# Lieb–Thirring bounds and trace identities for a graded AlGaAs well

## Problem

An $\mathrm{Al}_y\mathrm{Ga}_{1-y}\mathrm{As}$ layer is graded along the growth axis $x$. Its aluminium fraction is $y(x)=y_0\tanh^2(x/a)$, with $y_0$ = 0.25 and $a$ = 5 nm.

Model the layer by a single electron with zero in-plane momentum. Its effective mass is independent of position and has the assumed value $m$ = 0.07 $m_e$. The conduction-band edge is taken to rise linearly as $Cy$, with an assumed slope $C$ = 0.8 eV. All numerical results belong to this model. With energies measured from the band edge far from the well, the potential is

$$V(x)=-V_0\,\mathrm{sech}^2(x/a),\qquad V_0=Cy_0 .$$

**Conventions.** Put $U=\frac{2mV}{\hbar^2}$ and $E=\frac{\hbar^2k^2}{2m}$, so that $U$ is an inverse length squared and

$$-\psi''+U\psi=k^2\psi .$$

The $N$ bound states have $E_n=-\frac{\hbar^2\kappa_n^2}{2m}$, ordered as $\kappa_1>\dots>\kappa_N>0$. The solution that tends to $e^{ikx}$ as $x\to+\infty$ behaves as $(e^{ikx}+Re^{-ikx})/T$ as $x\to-\infty$, which defines the amplitudes $T(k)$ and $R(k)$. For real $k$ define

$$L(k)=\ln\frac{1}{|T(k)|^2}.$$

Flux conservation, $|T|^2+|R|^2=1$, gives $L\ge0$. The attractive part of the potential is $W=\max(-U,0)$. Integrals over $x$ cover the whole line.

**Tasks.**

(a) Find the bound levels and $L(k)$ for the graded well.

(b) For any real, smooth $U$ that decays exponentially together with its derivatives, express $\sum\kappa_n$ and $\sum\kappa_n^3$ through $U$ and $L$. Deduce that $\sum\kappa_n^3\le\frac{3}{16}\int U^2dx$.

(c) For the same class, prove that $\sum\kappa_n\le\frac12\int W\,dx$, and show that the constant cannot be lowered.

(d) Evaluate both inequalities for the graded well, and recover the deficit in the cubic one from the transmission.

(e) Bound the ground-state binding energy with the cubic inequality. At fixed $V_0$, find the next larger $a$ at which that inequality becomes an equality.

## Solution

### Step 1. Levels and transmission

Put $z=x/a$ and $q=ka$, and define

$$E_a=\frac{\hbar^2}{2ma^2},\qquad g=\frac{V_0}{E_a}=\lambda(\lambda+1),\qquad\lambda>0 .$$

Then $U=-(g/a^2)\,\mathrm{sech}^2z$. The data give $\frac{\hbar^2}{2m}$ = 544.3 meV nm², $E_a$ = 21.77 meV and $V_0$ = 200 meV. Hence $g$ = 9.186, and the strength is $\lambda=(\sqrt{1+4g}-1)/2$ = 2.572.

Substitute $\psi=e^{iqz}w(\xi)$ with $\xi=(1-\tanh z)/2$. Since $d\xi/dz=-2\xi(1-\xi)$ and $\mathrm{sech}^2z=4\xi(1-\xi)$, the Schrödinger equation becomes

$$\xi(1-\xi)w''+(1-iq-2\xi)w'+\lambda(\lambda+1)w=0 .$$

This is the hypergeometric equation. The solution with $w\to1$ as $z\to+\infty$ is $w={}_2F_1(-\lambda,\lambda+1;1-iq;\xi)$.

As $z\to-\infty$, $1-\xi\simeq e^{2z}$. Gauss's connection formula splits $w$ into a constant and a term proportional to $(1-\xi)^{-iq}\simeq e^{-2iqz}$, which supplies the reflected wave. The constant is $1/T$, and the formula gives

$$T=\frac{\Gamma(1+\lambda-iq)\,\Gamma(-\lambda-iq)}{\Gamma(1-iq)\,\Gamma(-iq)} .\tag{1}$$

> **Predict.** Continue to $k=i\kappa$ with $\kappa>0$. Which feature of (1) marks a bound state, and how many bound states does this well have?

The term $e^{ikx}/T=e^{-\kappa x}/T$ grows as $x\to-\infty$, so a bound state requires $1/T=0$. The poles of $T$ come from $\Gamma(-\lambda+\kappa a)$, whose argument must be zero or a negative integer. Writing $\lambda=N-1+f$ with $0<f\le1$, we obtain

$$\kappa_n=\frac{\lambda+1-n}{a},\qquad n=1,\dots,N .\tag{2}$$

Here $N$ = 3 and $f$ = 0.5719.

| $n$ | $\kappa_n$ (nm⁻¹) | $\kappa_n^3$ (nm⁻³) | $E_n$ (meV) |
|---|---|---|---|
| 1 | 0.5144 | 0.136094 | -144.01 |
| 2 | 0.3144 | 0.031070 | -53.79 |
| 3 | 0.1144 | 0.001496 | -7.12 |

For real $q$, apply $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$ to (1). The squared modulus of the numerator is $\pi^2/(\sinh^2\pi q+\sin^2\pi\lambda)$, and that of the denominator is $\pi^2/\sinh^2\pi q$. Since $\sin^2\pi\lambda=\sin^2\pi f$,

$$L=\ln\left(1+\frac{\sin^2\pi f}{\sinh^2\pi q}\right).\tag{3}$$

The well is therefore reflectionless, with $L=0$ at every $k>0$, if and only if $\lambda$ is an integer.

### Step 2. Expand the transmission in terms of the potential

Now let $U$ be any potential of the class in (b). Take $k=i\beta$ with $\beta>\kappa_1$, and $\beta>0$ if there is no bound state. This energy lies below the spectrum, so the solution that decays on the right has no node and can be written as

$$\psi=\exp\left(-\beta x+\int_x^\infty\chi\,dx'\right).$$

On the far left it approaches $e^{-\beta x}/T$, so $\ln T(i\beta)=-\int\chi\,dx$. Inserting $\psi$ into $\psi''=(\beta^2+U)\psi$ gives the Riccati equation

$$2\beta\chi+\chi^2-\chi'=U .$$

> **Predict.** Expand $\chi$ in powers of $1/(2\beta)$. At which order does $U^2$ first appear, and which terms survive integration over $x$?

With $\chi\sim\sum_{j\ge1}\chi_j/(2\beta)^j$, matching powers gives

$$\chi_1=U,\qquad\chi_2=U',\qquad\chi_3=U''-U^2 .$$

The square enters at third order. The derivatives integrate to zero, which leaves

$$\ln T(i\beta)=-\frac{1}{2\beta}\int U\,dx+\frac{1}{8\beta^3}\int U^2dx+\dots\tag{4}$$

### Step 3. Expand it in terms of the spectrum

For this class of potentials we use the analyticity theorem of one-dimensional scattering. In the upper half-plane $T$ is meromorphic and free of zeros, has simple poles at $k=i\kappa_n$, and tends to 1 at infinity. On the real axis $L$ is even, has at most a logarithmic singularity at $k=0$, and falls faster than any power of $k$.

> **Predict.** Which factor removes a pole at $i\kappa_n$ without changing $|T|$ on the real axis?

The factor $(k-i\kappa_n)/(k+i\kappa_n)$ vanishes at the pole and has modulus 1 for real $k$. Thus

$$G(k)=T(k)\prod_n\frac{k-i\kappa_n}{k+i\kappa_n}$$

is analytic and free of zeros in the upper half-plane. The function $\ln|G|$ is harmonic there, vanishes at infinity and has boundary values $-L/2$. Poisson's formula for the half-plane, evaluated at $i\beta$, gives

$$\ln T(i\beta)=\sum_n\ln\frac{\beta+\kappa_n}{\beta-\kappa_n}-\frac\beta\pi\int_0^\infty\frac{L(k)}{k^2+\beta^2}\,dk .$$

Each logarithm expands as $2\kappa_n/\beta+\frac23(\kappa_n/\beta)^3+\dots$, and $\beta/(k^2+\beta^2)$ expands as $1/\beta-k^2/\beta^3+\dots$. Therefore

$$\ln T(i\beta)=\frac1\beta\left[2\sum_n\kappa_n-\frac1\pi\int_0^\infty L\,dk\right]+\frac1{\beta^3}\left[\frac23\sum_n\kappa_n^3+\frac1\pi\int_0^\infty k^2L\,dk\right]+\dots\tag{5}$$

> **Predict.** Compare (4) with (5) and use $L\ge0$. Do you obtain two upper bounds, or one upper and one lower bound?

Equating coefficients gives the two trace identities

$$\sum_n\kappa_n=-\frac14\int U\,dx+\frac1{2\pi}\int_0^\infty L\,dk ,\tag{6}$$

$$\sum_n\kappa_n^3=\frac3{16}\int U^2dx-\frac3{2\pi}\int_0^\infty k^2L\,dk .\tag{7}$$

The transmission integrals enter with opposite signs, so there is one bound of each kind:

$$\sum_n\kappa_n\ge-\frac14\int U\,dx,\qquad\sum_n\kappa_n^3\le\frac3{16}\int U^2dx .\tag{8}$$

Each is an equality if and only if the potential is reflectionless. Step 1 supplies such wells, so the constant $3/16$ cannot be lowered.

### Step 4. The upper bound on the linear sum

By the min–max principle, replacing $U$ with $-W$ cannot raise any level. It therefore suffices to treat $U=-W$.

The Green function of $-d^2/dx^2+\kappa^2$ is $e^{-\kappa|x-x'|}/2\kappa$. For a bound state, $\phi=\sqrt W\psi$ then obeys $B_\kappa\phi=\kappa\phi$, where $B_\kappa$ has the kernel

$$B_\kappa(x,x')=\tfrac12\sqrt{W(x)}\;e^{-\kappa|x-x'|}\sqrt{W(x')} .$$

This operator is positive, because $e^{-\kappa|x|}$ has a positive Fourier transform. Call its eigenvalues $\mu_1(\kappa)\ge\mu_2(\kappa)\ge\dots\ge0$. The Birman–Schwinger principle states that $\kappa_n=\mu_n(\kappa_n)$.

> **Predict.** What is the trace of $B_\kappa$? Why does it not yet bound $\sum\kappa_n$?

The trace is $\frac12\int W\,dx$ for every $\kappa$. Each $\kappa_n$, however, is an eigenvalue of a different operator, so we must compare different values of $\kappa$. For $\epsilon>0$,

$$e^{-\epsilon|x-x'|}=\int_{-\infty}^{\infty}\frac{\epsilon/\pi}{p^2+\epsilon^2}\,e^{ip(x-x')}\,dp .$$

The weight is positive and integrates to 1. Hence $B_{\kappa+\epsilon}$ is an average of the operators $e^{ipx}B_\kappa e^{-ipx}$, each unitarily equivalent to $B_\kappa$.

By Ky Fan's maximum principle, the sum $S_n=\mu_1+\dots+\mu_n$ is a convex function of the operator. Averaging cannot increase it, so $S_n(\kappa+\epsilon)\le S_n(\kappa)$.

Now use induction, starting from $\kappa_1=S_1(\kappa_1)$. If $\kappa_1+\dots+\kappa_n\le S_n(\kappa_n)$, then $\kappa_{n+1}<\kappa_n$ gives

$$\kappa_1+\dots+\kappa_{n+1}\le S_n(\kappa_{n+1})+\mu_{n+1}(\kappa_{n+1})=S_{n+1}(\kappa_{n+1}) .$$

Finally, $S_N$ cannot exceed the trace, so

$$\sum_n\kappa_n\le\frac12\int W\,dx .\tag{9}$$

> **Predict.** Which shape of well brings (9) to equality?

For $U=-\gamma\,\delta(x)$ with $\gamma>0$, the state $e^{-\kappa|x|}$ must satisfy the jump condition $\psi'(0^+)-\psi'(0^-)=-\gamma\psi(0)$. Thus $\kappa=\gamma/2$, which is equality in (9).

Smooth wells approach this case. A sech-squared well has $\frac12\int W\,dx=g/a$, and for $\lambda<1$ it has the single level $\kappa_1=\lambda/a$. The ratio of the two sides of (9) is then $1/(1+\lambda)$, which tends to 1 as $a\to0$ at fixed $\int W\,dx$. The constant $1/2$ therefore cannot be lowered.

### Step 5. Both sums for the graded well

From $\int\mathrm{sech}^2z\,dz=2$ and $\int\mathrm{sech}^4z\,dz=4/3$,

$$\int W\,dx=-\int U\,dx=\frac{2g}{a},\qquad\int U^2dx=\frac{4g^2}{3a^3} .$$

These equal 3.675 nm⁻¹ and 0.9002 nm⁻³, respectively.

By (2), $s=\kappa_na$ runs through $f,f+1,\dots,\lambda$. The identities $2s=s(s+1)-(s-1)s$ and $4s^3=s^2(s+1)^2-(s-1)^2s^2$ make both sums telescope:

$$\sum_n\kappa_n=\frac{g+f(1-f)}{2a},\qquad\sum_n\kappa_n^3=\frac{g^2-f^2(1-f)^2}{4a^3} .\tag{10}$$

> **Predict.** Does the linear sum of this well lie nearer its lower or its upper bound? Is the cubic sum relatively closer to its own bound?

Define $\eta=f(1-f)/g$, which here is 2.67 %. By (10), the linear sum is $1+\eta$ times its lower bound $g/2a$, whereas its upper bound is twice that lower bound. It therefore lies nearer the lower one. The cubic sum is $1-\eta^2$ times its upper bound, so its relative deficit is smaller still, 0.0710 %.

| Quantity | Value |
|---|---|
| Lower bound $\frac14\int W\,dx$ | 0.9186 nm⁻¹ |
| $\sum\kappa_n$ | 0.9431 nm⁻¹ |
| Upper bound $\frac12\int W\,dx$ | 1.837 nm⁻¹ |
| $\sum\kappa_n^3$ | 0.168660 nm⁻³ |
| Upper bound $\frac3{16}\int U^2dx$ | 0.168780 nm⁻³ |

The linear sum exceeds its lower bound by 0.0245 nm⁻¹. The cubic sum falls short of its upper bound by 1.20 × 10⁻⁴ nm⁻³.

### Step 6. The same gaps from the transmission

> **Predict.** According to (7) and (10), what must $\int_0^\infty k^2L\,dk$ be? Can it depend on $N$ at fixed $f$ and $a$?

It must be $\pi f^2(1-f)^2/6a^3$, independent of $N$. To confirm this from (3), put $r=e^{-2\pi q}$ and expand the logarithms:

$$L=\ln\frac{1-2r\cos2\pi f+r^2}{(1-r)^2}=2\sum_{j=1}^\infty\frac{1-\cos2\pi jf}{j}\,e^{-2\pi jq} .$$

No term is negative, so we may integrate term by term. The Fourier series of the Bernoulli polynomials give, for $0\le f\le1$,

$$\sum_{j=1}^\infty\frac{1-\cos2\pi jf}{j^2}=\pi^2f(1-f),\qquad\sum_{j=1}^\infty\frac{1-\cos2\pi jf}{j^4}=\frac{\pi^4}{3}f^2(1-f)^2 .$$

With $k=q/a$, $\int_0^\infty e^{-2\pi jq}dq=1/(2\pi j)$ and $\int_0^\infty q^2e^{-2\pi jq}dq=2/(2\pi j)^3$, we find

$$\frac1{2\pi}\int_0^\infty L\,dk=\frac{f(1-f)}{2a},\qquad\frac3{2\pi}\int_0^\infty k^2L\,dk=\frac{f^2(1-f)^2}{4a^3} .$$

These are 0.0245 nm⁻¹ and 1.20 × 10⁻⁴ nm⁻³, the two gaps found from the levels in Step 5. At fixed $a$, both are largest for half-integer $\lambda$ and vanish for integer $\lambda$.

The two gaps close together wherever $\lambda$ passes through an integer: there the cubic sum touches its upper bound and the linear sum its lower one. The curves show each sum divided by its upper bound as the width $a$ varies at fixed $V_0$ = 200 meV and $m$ = 0.07 $m_e$. Only in the narrow limit, where the well acts as a delta function, does the linear sum approach its upper bound (9), while the cubic ratio falls to zero.

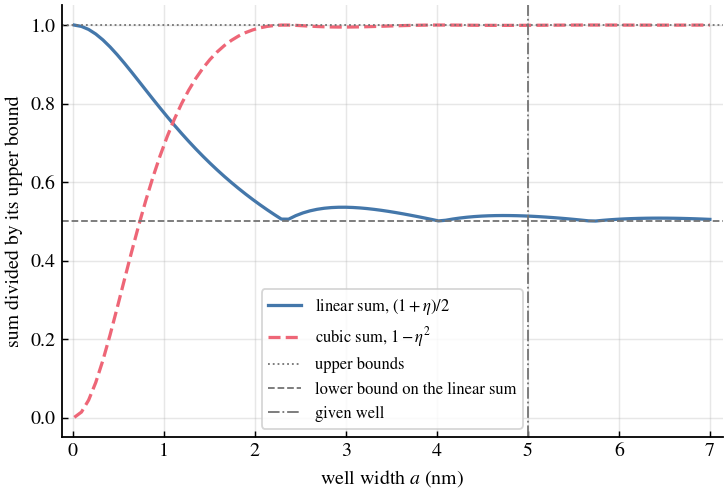

### Step 7. A binding-energy bound and the reflectionless width

Since $\kappa_1^3\le\sum\kappa_n^3$, the cubic inequality in (8) gives

$$|E_1|\le\frac{\hbar^2}{2m}\left(\frac3{16}\int U^2dx\right)^{2/3}=E_a\left(\frac g2\right)^{4/3} .$$

The bound is 166 meV. It lies above the model's binding energy of 144 meV and is tighter than the bound set by the depth, 200 meV.

> **Predict.** Widen the well at fixed $V_0$. At which strength does the cubic deficit first vanish?

By (3), it vanishes at the next integer, $\lambda$ = 3, where $g$ takes the value $g_*=N(N+1)$ = 12. At fixed depth $g$ is proportional to $a^2$, so the required width is $a_*=a\sqrt{g_*/g}$ = 5.71 nm, with $a$ and $g$ taken from the original well.

At this width $\kappa_na_*$ takes the values 3, 2 and 1. Since $L=0$, the cubic inequality is an equality:

$$\sum_n\kappa_n^3=\frac{3^3+2^3+1^3}{a_*^3}=\frac{g_*^2}{4a_*^3}=\frac3{16}\int U^2dx .$$

Both sides equal 0.193 nm⁻³.